Valley crossover in Si(1−x)Ge(x): limits, scaling and the pressure shift

1. The question and its premises

The conduction band of a semiconductor alloy has several valleys, and the lowest one sets the gap. As the composition changes, two valleys can trade places. If one of them is Γ, the valence maximum also lies at Γ, and no third valley is lower, the gap changes between direct and indirect at that composition. In Si(1−x)Ge(x) the valleys that trade places are Δ and L, so the gap is indirect on both sides. The same algebra covers both cases.

Conventions: x is the Ge fraction. Energies are measured from the valence maximum. Pressure P is hydrostatic, positive in compression, and counted from the reference state of the endpoint data. The alloy is bulk material without misfit strain. Each valley i follows

E_i(x) = x E_i(Ge) + (1−x) E_i(Si) − b_i x(1−x),

where b_i is the bowing parameter. Under pressure each valley moves by α_i P, with α_i = ∂E_i/∂P at fixed x. Here α_i is independent of x and P, and b_i is independent of P.

The crossover depends on the difference D = E_L − E_Δ:

D(x,P) = x D_Ge + (1−x) D_Si − b x(1−x) + αP,

with D_Ge and D_Si the endpoint differences at P = 0, b = b_L − b_Δ and α = α_L − α_Δ. Let D_Si > 0 and D_Ge < 0: Δ is lower in Si and L is lower in Ge. The crossover composition x_c solves D(x_c,P) = 0.

Differentiating this condition with respect to P gives

dx_c/dP = −α / (∂D/∂x), taken at x_c.

2. Dimensional analysis

The composition x_c depends on four energies: D_Si, D_Ge, b and αP. One unit, the energy, can be scaled out, which leaves three ratios. Take the swing S = D_Si − D_Ge > 0 as the unit and define

u = D_Si/S, the crossover without bowing at P = 0,
β = b/S, the reduced bowing,
p = αP/S, the reduced pressure.

Dividing D by S gives

g(x) = v − x − βx(1−x) = 0, with v = u + p.

Composition offset and pressure enter through their sum, so two groups remain: v and β. Pressure acts as a change of v at fixed β.

For 0 < v < 1, g(0) = v is positive and g(1) = v − 1 is negative. A quadratic with opposite signs at the two ends has one root between them, and g falls through zero there. With

R = √[(1+β)² − 4βv],

the slope of g at its roots is +R or −R. The falling root is

x_c = 2v / (1 + β + R).

This form also holds at β = 0, where it gives x_c = v. Since ∂D/∂x = −SR at x_c, the pressure shift becomes

dx_c/dP = α/(SR).

The scale of the shift is α/S, and bowing multiplies it by 1/R.

Exchanging the two endpoints replaces x by 1−x, v by 1−v and β by −β. Hence

1 − x_c(v,β) = x_c(1−v,−β).

Each result for the Si end therefore yields one for the Ge end.

3. Small and large bowing

Small |β|. Write the condition as x = v − βx(1−x) and iterate from x = v. Through second order,

x_c ≈ v − βv(1−v) + β²v(1−v)(1−2v).

Positive b moves the crossover towards Si, negative b towards Ge. Differentiating with respect to v gives the shift to first order:

dx_c/dP ≈ (α/S)[1 − β(1−2v)].

Large positive β. The root is now of order 1/β. Inserting x = v/β + a/β² into g = 0 and collecting the terms of order 1/β gives a = −v(1−v), so

x_c ≈ v/β − v(1−v)/β².

At P = 0 the leading term is D_Si/b, in which D_Ge has dropped out. The leading pressure shift is α/b, so b has replaced S as the energy scale.

The plot below shows x_c against positive β at fixed v = 1/2, together with the leading forms v and v/β. The closed form stays below both, leaving the first and approaching the second as β grows. The two leading forms cross at β = 1.

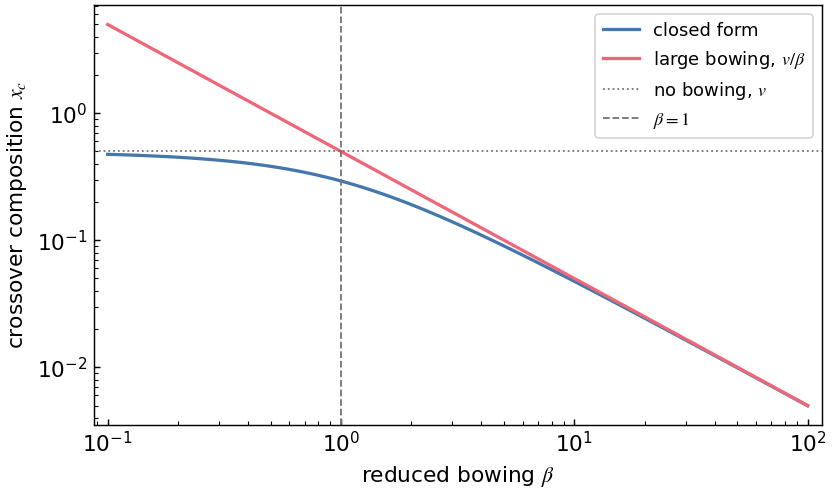

Large negative β. The exchange rule gives

1 − x_c ≈ (1−v)/|β| − v(1−v)/β².

Where the regimes meet. For positive β the leading forms v and v/β are equal at β = 1. For negative β the leading forms of 1−x_c, namely 1−v and (1−v)/|β|, are equal at |β| = 1. The boundary is therefore |b| = S. On it the root is simple:

β = 1: x_c = 1 − √(1−v),
β = −1: x_c = √v.

4. Crossovers close to an endpoint

Near Si, with v small and β > −1, write x = (v + βx²)/(1+β) and iterate:

x_c ≈ v/(1+β) + βv²/(1+β)³.

Near Ge, let w = 1−v be small and β < 1. The exchange rule gives

1 − x_c ≈ w/(1−β) − βw²/(1−β)³.

The second term relative to the first has magnitude |β|w/(1−β)². 

The condition β < 1 matters. At v = 1 the function factors as g = (1−x)(1−βx). For β > 1 the crossover then sits at x = 1/β, inside the alloy range, while a second one enters at x = 1. As v rises further, the two approach each other and merge at

v = (1+β)²/(4β), x = (1+β)/(2β).

For |β| ≤ 1 this does not happen: the slope of g, −(1+β) + 2βx, is nowhere positive between x = 0 and x = 1. There is then one crossover for 0 ≤ v ≤ 1 and none for other v.

5. Small and large pressure

Let R₀ be the value of R at P = 0. Subtracting the roots at p and at zero pressure gives the finite shift

x_c(P) − x_c(0) = 2p / (R₀ + R), with R² = R₀² − 4βp.

For small p it expands to

x_c(P) − x_c(0) ≈ p/R₀ + βp²/R₀³.

The two terms are equal in size at the pressure

P_nl = S R₀² / (|β| |α|).

For α > 0 and |β| < 1, the crossover moves towards Ge and reaches x = 1 at v = 1, which means

P_Ge = −D_Ge/α.

This pressure does not contain the bowing, because the bowing term vanishes at the endpoints. Just below it, the endpoint expansion gives

1 − x_c ≈ α(P_Ge − P)/(S − b).

Above P_Ge, Δ lies below L at every composition. For α < 0 the crossover moves the other way and reaches x = 0 at P = D_Si/|α|.

6. Numbers for Si(1−x)Ge(x)

The model assigns the fundamental gap of Si to Δ and that of Ge to L. At 300 K the compiled values are 1.12 eV for Si and 0.66 eV for Ge (both Wing 2021). The other parameters are assumed:

E_L(Si) = 2.0 eV and E_Δ(Ge) = 0.85 eV,
b_L = 0.05 eV and b_Δ = 0.25 eV,
α_L = 50 meV/GPa and α_Δ = −15 meV/GPa.

All results below are therefore results of this model.

The Γ valley must stay above the crossing. Its endpoint energies are taken from the compiled direct gaps, 3.35 eV for Si (Tiago 2004, temperature not stated) and 0.8 eV for Ge (Waroquiers 2013, room temperature), and its bowing is assumed to be zero. Γ then lies above L at both ends. Because b_L is positive, it lies above L at every x between them. Assuming α_Γ ≥ α_L preserves this order for P ≥ 0.

The differences are D_Si = 0.880 eV, D_Ge = −0.190 eV and b = −0.200 eV. They give

S = 1.07 eV, u = 0.822, β = −0.187, R₀ = 1.13.

The crossover at P = 0 is x_c = 0.847, where both valleys lie 0.859 eV above the valence maximum. Since |β| is below 1, the alloy is on the small-bowing side of the boundary. The approximations compare as follows:

No bowing: 0.8224
Small bowing, first order: 0.8497
Small bowing, second order: 0.8464
Ge endpoint, first order: 0.8504
Ge endpoint, second order: 0.8469
Closed form: 0.8467

In both expansions the second-order value is closer to the closed form than the first-order value.

The pressure coefficient of the difference is α = 65.0 meV/GPa. The initial shift is

dx_c/dP = 0.0538 per GPa.

It is positive: L rises relative to Δ, and the Δ range grows towards Ge. The crossover reaches pure Ge at P_Ge = 2.92 GPa. The slope there is α/(S−b) = 0.0512 per GPa. The finite shift gives:

P = 1 GPa: closed form 0.9000, linear 0.9005, quadratic 0.9000
P = 2 GPa: closed form 0.9524, linear 0.9542, quadratic 0.9523

The pressure P_nl is 38 times P_Ge. The crossover thus leaves the alloy range before the quadratic term can match the linear one.

7. Using the result at fixed composition

A given layer has a fixed x, so the useful question is at which pressure its lowest valley changes. Solving D = 0 for P gives

P_x = −S[u − x − βx(1−x)]/α.

For α > 0 this is positive when x exceeds x_c(0). At x = 0.95 the model gives P_x = 1.95 GPa. Below that pressure L sets the gap, which rises because α_L > 0. Above it Δ sets the gap, which falls because α_Δ < 0. The gap therefore peaks at P_x, with the value 0.822 eV.

The slope SR also converts energy errors into composition errors. A small change δD of the valley difference at x_c moves the crossover by

δx_c = δD/(SR).

Raising E_Δ(Ge) by δ lowers D at x_c by x_c δ. For δ = 10 meV at P = 0, the crossover moves by 0.0070, towards Si. The same change in E_Δ(Si) carries the weight 1−x_c instead of x_c and moves the crossover by 0.0013. For a crossover this close to Ge, the Δ energy of Ge is the more important of these two inputs.